# Choosing the sign of stress for light holes, with an optical check

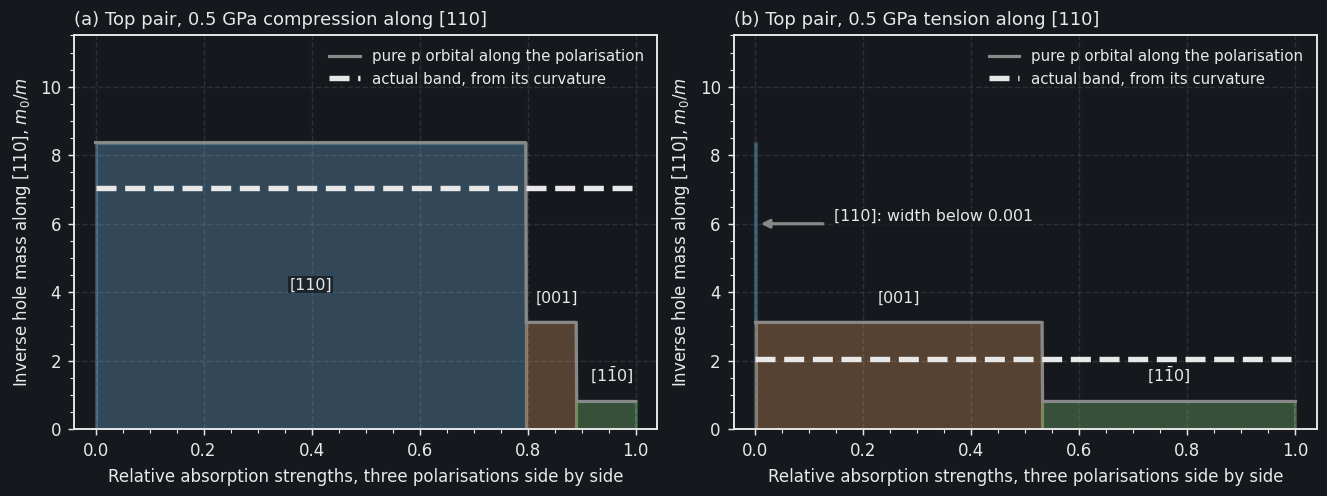

**The need.** A cold p-type channel runs along [110] in a cubic semiconductor. The hole mass $m$ along the channel must not exceed $0.16\,m_0$, where $m_0$ is the free-electron mass. The mount can apply 0.5 GPa along [110], as compression or tension. The finished piece must be checked with polarised light alone, without a transport measurement.

**Set the floor.** The figure plots inverse mass, so the requirement becomes $m_0/m \ge 1/0.16 = 6.25$. Lay a ruler across both panels at that height. Only one of the two dashed lines lies above it, and that panel gives the sign of the stress.

**Connect light to mass.** The top valence state is a mixture of three p orbitals. Absorption into an s-like conduction level, polarised along one orbital's axis, measures that orbital's share: the width of its block. The block's height is the inverse mass which that orbital alone would give along [110]. At the band edge these contributions add without cross terms, so the total area of the blocks is the inverse mass of the real band. For panel (b), neglecting the sliver at the left edge:

$$0.53\times3.1+0.47\times0.8\approx2.0$$

Compare this with the dashed line there, which was obtained separately from the band's curvature.

Panel (b) also shows why tension fails. With almost no [110] share, even moving all the absorption into the [001] block would raise the inverse mass only to about 3.1, half the floor.

**Set the optical pass mark.** Let $s$ be the [110] share of the three absorption strengths. In the worst case, all the rest belongs to the lowest block, $[1\bar{1}0]$. The piece is then certain to pass if

$$8.4\,s+0.8\,(1-s)\ge6.25,$$

which gives $s\ge0.72$. Now find the right-hand edge of the blue block in panel (a): it clears this mark by about 0.08.

**The choice.** Use 0.5 GPa of compression, and accept the piece if its [110] share is at least 0.72. The dashed line in (a) stands about 0.8 above the floor, a margin of roughly 13 % in inverse mass.

**Operating condition.** These values come from a six-band model of the valence band and describe holes close to its edge. Under the chosen compression the next pair of states lies only 21 meV below the top. The optical measurement must resolve the two pairs, and the holes must stay well within that energy. At 20 K the thermal energy is 1.7 meV, which is suitable if the hole density is also low. At 300 K it is 26 meV, and the margin above no longer applies.

Cost: a run of the calculation behind this took 0.11 s of wall time on one thread of Intel Xeon at 2.3 GHz. The host was shared with other jobs.
